Bending-magnet spectrum and critical energy

1. Premises and notation

SI units. An electron (charge −e, mass m, energy E = γmc², speed βc) circles in vacuum in a uniform field B. The radius is ρ = βγmc/(eB) and the angular frequency is ω₀ = βc/ρ. Its position is r(t), and b = (dr/dt)/c. The orbit is prescribed and the field is classical; ħ enters through e²/(4πε₀) = αħc and the photon energy ε = ħω.

Periodic motion radiates lines at ω = kω₀, k = 1, 2, … Let w(ω) be the energy radiated per unit ω and per radian of orbit, summed over directions and averaged over neighbouring lines. Spectra are one-sided (ω > 0). The power spectrum is dP/dω = ω₀w. Define

ωc = 3cγ³/(2ρ),  y = ω/ωc,  Λ = ωρ/c,  z = (3y/2)^(2/3) = Λ^(2/3)/γ².  (1)

Both routes take the leading order for γ → ∞ at fixed y. Then Λ = 3γ³y/2 ≫ 1 and 1/β ≈ 1 + 1/(2γ²).

Oscillatory integrals carry a convergence factor exp(−η|s|), η → 0⁺. Integrals without limits run over the real line. The Airy function is

Ai(z) = (1/2π) ∫ exp[i(zs + s³/3)] ds,  Ai″ = z Ai.  (2)

Since y = (2/3)z^(3/2), its standard links to the modified Bessel functions read

Ai(z) = (1/π)√(z/3) K_(1/3)(y),  Ai′(z) = −z K_(2/3)(y)/(π√3).

Integrate the recurrence K_(5/3) = −2(dK_(2/3)/dy) − K_(1/3) from y to ∞ and use dy = √z dz:

G₁(y) ≡ y ∫_y^∞ K_(5/3)(x) dx = π√3 y H(z),
H(z) ≡ −(2/z)Ai′(z) − ∫_z^∞ Ai(x) dx.  (3)

Each route has to produce H.

2. Route A: energy flux through a distant sphere

Step 1. Far field. At distance D in the direction n, the Liénard–Wiechert vector potential has the transverse part −e b⊥/[4πε₀cD(1 − n·b)], taken at the emission time t. The electric field is minus its derivative with respect to the observer's time, t − n·r/c + D/c.

Fourier transform the field. The change of variable to t cancels the factor 1 − n·b. Parseval's theorem makes the energy per unit ω and solid angle ε₀cD²/π times the squared modulus of the transform:

d²W/dωdΩ = (αħω²/4π²) |∫ b⊥ exp[iω(t − n·r/c)] dt|².  (4)

N turns multiply the one-turn intensity by a factor tending to Nω₀ Σ δ(ω − kω₀), whose average over lines is N. So (4), taken over one turn, gives the line-averaged energy per turn.

Step 2. Geometry. Put r = ρ(sin φ, 1 − cos φ, 0) with φ = ω₀t, and n = (cos ψ, 0, sin ψ), where ψ is the vertical angle. The phase varies most slowly near φ = ψ = 0. For φ and ψ of order 1/γ it is

Λ(φ/β − cos ψ sin φ) ≈ (Λ/2)[(γ⁻² + ψ²)φ + φ³/3].

The components of b⊥ are β sin φ ≈ φ along (0, 1, 0), and β cos φ sin ψ ≈ ψ along (sin ψ, 0, −cos ψ).

Step 3. Scaling. Set

κ = (Λ/2)^(1/3),  s = κφ,  ξ = κψ,  a = κ²/γ² = 2^(−2/3) z,  u = a + ξ².

The phase becomes us + s³/3, and the limits of s go to ±∞. With dt ≈ ρ dφ/c and (2), the two components of the integral in (4) are 2πρ/(cκ²) times −iAi′(u) and ξAi(u). Since Λ² = 4κ⁶,

d²W/dωdΩ = 4αħκ² [Ai′(u)² + ξ²Ai(u)²].  (5)

Step 4. Vertical integration. A full turn radiates equally into all azimuths, so energy per radian of azimuth equals energy per radian of orbit. With cos ψ dψ ≈ dξ/κ,

w = 4αħκJ,  J = ∫ [Ai′(u)² + ξ²Ai(u)²] dξ.

Let f(u) = Ai(u)². The Airy equation gives

f″ = 2(Ai′² + uf),  f‴ = 4uf′ + 2f.

By the first relation the integrand of J is f″/2 − af. Hence

J = M″/2 − aM,  M(a) = ∫ f(a + ξ²) dξ.  (6)

By the second,

M‴ = 4aM′ + ∫ (4ξ²f′ + 2f) dξ = 4aM′,

because the last integrand is d(2ξf)/dξ. So M′ obeys the Airy equation in z = 2^(2/3)a. It decays at large a, hence M′ = C Ai(z).

Step 5. The constant. At large u, Ai(u) ≈ exp(−2u^(3/2)/3)/(2√π u^(1/4)). The ξ integral then becomes a Gaussian with weight exp(−2√a ξ²), giving

M′ ≈ −exp(−4a^(3/2)/3)/[2√(2π) a^(1/4)].

Comparison with Ai(z) at large z fixes C = −2^(−1/3). Therefore

M = ½ ∫_z^∞ Ai(x) dx,  M″ = −2^(1/3) Ai′(z).

Equation (6) gives J = aH(z)/2. With 2κa = Λ/γ²,

w = αħΛ H(z)/γ².  (7)

3. Route B: work done against the electron's own field

Step 1. Power. Let σ and j be the charge and current densities, and Φ and A the Lorenz-gauge potentials. The electric field is −∇Φ − ∂A/∂t. Integration by parts and charge conservation turn the power handed to the field into

P = ∫ (j·∂A/∂t − σ ∂Φ/∂t) d³x + (d/dt) ∫ σΦ d³x.

In uniform circular motion ∫σΦ d³x is constant, so the last term vanishes.

The retarded potentials have the kernel g = δ(τ − R/c)/R, for time lag τ and separation R. Two points of the orbit have R = 2ρ|sin(ω₀τ/2)| and b(t)·b(t − τ) = β² cos ω₀τ. Thus

P = −αħc ∫ (1 − β² cos ω₀τ) (∂g/∂τ) dτ,  (8)

with the derivative taken at fixed R.

Step 2. Frequencies. Write the kernel as

g = (1/πR) ∫_0^∞ [cos ωτ cos(ωR/c) + sin ωτ sin(ωR/c)] dω.

The first term is even in τ. It makes the integrand of (8) odd and does no work; its singularity at R = 0 is handled by smearing the charge over a small rigid sphere. The second term is finite at R = 0, so the sphere can shrink to a point. The work done at frequency ω is

dP/dω = −(αħcω/π) ∫ (1 − β² cos ω₀τ) cos ωτ [sin(ωR/c)/R] dτ.  (9)

The factor multiplying cos ωτ has period 2π/ω₀. The integral is therefore ω₀ Σ δ(ω − kω₀) times the integral over one period, and the line average keeps the latter. The integrand is even: take twice the range 0 < φ < π, where now φ = ω₀τ.

Step 3. Two phases. Use

cos ωτ sin(ωR/c) = ½[sin ω(τ + R/c) − sin ω(τ − R/c)].

Neither phase is stationary inside the range, and the leading contribution comes from small φ. There

1 − β² cos φ ≈ γ⁻² + φ²/2,
c dτ/R ≈ dφ/φ,
ω(τ + R/c) ≈ 2Λφ,
ω(τ − R/c) = Λ(φ/β − R/ρ) ≈ Λ[φ/(2γ²) + (φ/2)³/3] ≡ Θ.

Extending the upper limit to ∞,

dP/dω = (αħω/π) ∫_0^∞ (γ⁻² + φ²/2)(sin Θ − sin 2Λφ) dφ/φ.

Step 4. Fast term. Dirichlet's integral is ∫_0^∞ sin(2Λφ) dφ/φ = π/2. With the convergence factor, ∫_0^∞ φ sin(2Λφ) dφ = 0. The fast term thus adds −π/(2γ²) to the integral.

Step 5. Slow term. Put s = Λ^(1/3)φ/2. Then Θ = zs + s³/3 and φ²/2 = (2/z)s²/γ², so

dP/dω = (αħω/πγ²) [∫_0^∞ (1/s + (2/z)s) sin(zs + s³/3) ds − π/2].  (10)

The derivative of (2) shows that the part with (2/z)s equals −2πAi′(z)/z. Call the part with 1/s S(z). By (2), S′ = πAi(z). For z → ∞ the substitution x = zs reduces S to Dirichlet's integral, π/2. Hence

S − π/2 = −π ∫_z^∞ Ai(x) dx.

The bracket in (10) is πH(z), and

dP/dω = αħω H(z)/γ².  (11)

Division by ω₀ ≈ c/ρ reproduces (7).

4. Flux, limits and critical energy

Insert (3) and Λ = 3γ³y/2 into (7):

w = (√3/2π) αħγ G₁(y).  (12)

A band Δω holds (w/ħ)Δω/ω photons per electron and radian. A current I carries I/e electrons per second, whose powers are taken to add. The vertically integrated flux in a horizontal angle Δθ is

F = (√3/2π) αγ (I/e) G₁(y) Δθ Δω/ω,  y = ε/εc,
εc = ħωc = 3ħcγ³/(2ρ) = (3/2)ħeBγ²/m.  (13)

For Δθ = 1 mrad and a relative bandwidth of 0.1%:

F = 2.457 × 10¹³ E[GeV] I[A] G₁(y) photons/s,
εc = 0.665 E²[GeV] B[T] keV.

Low y. From K_(5/3)(x) ≈ ½Γ(5/3)(2/x)^(5/3),

G₁ ≈ 2^(2/3) Γ(2/3) y^(1/3) = 2.15 y^(1/3).

Since γy^(1/3) = (2Λ/3)^(1/3), the flux in this limit is independent of E at fixed ρ, ω and I.

High y. From K_(5/3)(x) ≈ √(π/2x) exp(−x),

G₁ ≈ √(πy/2) exp(−y).

Total power. Exchange the order of integration and use the Mellin transform of K:

∫_0^∞ G₁ dy = ½ ∫_0^∞ x²K_(5/3)(x) dx = Γ(2/3)Γ(7/3) = 8π/(9√3).

Then P = ω₀ωc ∫_0^∞ w dy = (2/3)αħc²γ⁴/ρ², which is Liénard's power for β → 1. The loss per full turn is U = (4π/3)αħcγ⁴/ρ.

Median. The same exchange gives the fraction of the power below εc:

1 − [∫_1^∞ (x² − 1)K_(5/3)(x) dx]/[∫_0^∞ x²K_(5/3)(x) dx] = 0.500005.

So εc halves the power, to within 5.3 × 10⁻⁶ of the total.

A broad maximum of height 0.92 near y = 0.3, below the critical energy, separates the slow rise of G₁ from its exponential fall. The logarithmic plot shows G₁(y), which is the same for every E and B, with its two limiting forms, neither of which describes the maximum. The low-y form lies 4% above G₁ at y = 0.01, and the high-y form lies 11% below it at y = 5.

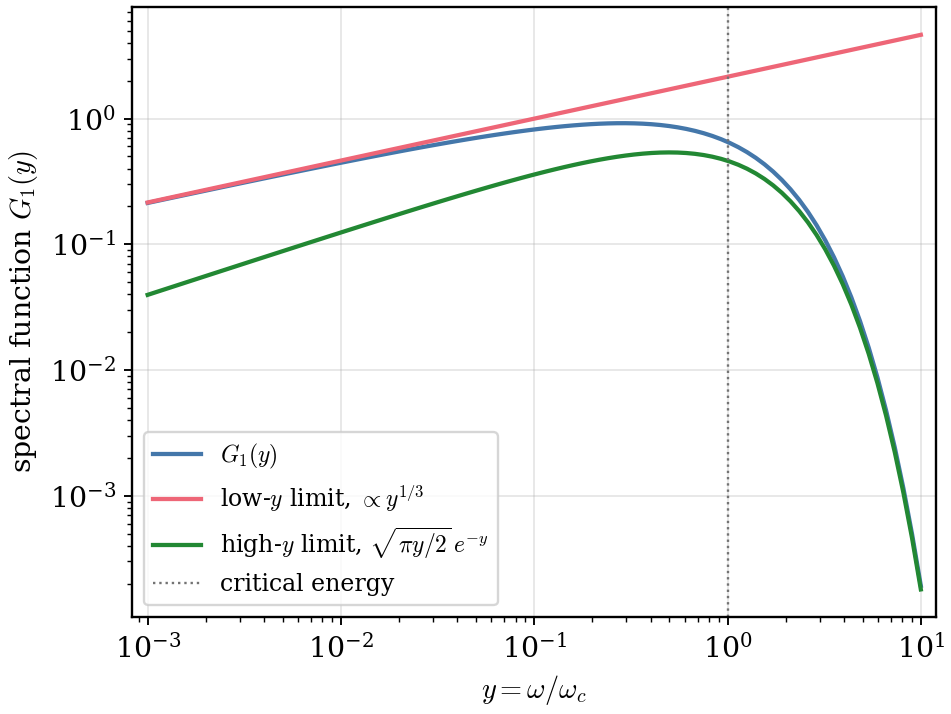

5. Example

Take E = 6 GeV, B = 0.85 T and an assumed current of 0.2 A. Then γ = 1.174 × 10⁴, ρ = 23.5 m and εc = 20.3 keV. The loss is U = 4.87 MeV per turn of bending, and the fan carries 155 W per mrad.

For computation, K_ν(x) = ∫_0^∞ exp(−x cosh t) cosh νt dt gives

G₁ = y ∫_0^∞ exp(−y cosh t) [cosh(5t/3)/cosh t] dt.

Flux in photons/s per mrad and 0.1% bandwidth:

y = 0.01:  ε = 0.203 keV,  G₁ = 0.445,  F = 1.31 × 10¹³
y = 0.3:  ε = 6.10 keV,  G₁ = 0.918,  F = 2.71 × 10¹³
y = 1:  ε = 20.3 keV,  G₁ = 0.651,  F = 1.92 × 10¹³
y = 5:  ε = 102 keV,  G₁ = 0.0212,  F = 6.26 × 10¹¹

6. What each route assumes

Both routes:
• A prescribed classical orbit: ε ≪ E and U ≪ E. In the example εc/E = 3.4 × 10⁻⁶ and U/E = 8.1 × 10⁻⁴.
• γ ≫ 1 and Λ ≫ 1. The y^(1/3) law therefore requires ω₀ ≪ ω ≪ ωc.
• A bandwidth spanning many lines. In the example ωc/ω₀ = 2.4 × 10¹².
• Free space, and powers of different electrons that add.
• Constant curvature. For a finite dipole, the field is taken as uniform over arcs long compared with ρ/γ and ρΛ^(−1/3), the scales in the phases. In the example ρ/γ = 2.01 mm.

Route A:
• An observer in the far zone, D → ∞, where the phase is linear in r and the energy is the Poynting flux.
• Azimuthal symmetry, and an aperture accepting the whole vertical fan.
• No value of the field at the charge. The intermediate result (5) resolves vertical angle and polarisation; its second term vanishes at ψ = 0, so light in the orbit plane is polarised horizontally.

Route B:
• Retarded potentials, charge conservation, and a point limit in which the time-even part of the self-field does no work.
• Steady motion. The field pattern rotates rigidly, so the energy inside a sphere concentric with the orbit is constant. Poynting's theorem then equates the work of route B with the flux of route A.
• No far-zone expansion and no angular integral. Equation (9) is already summed over directions and polarisations.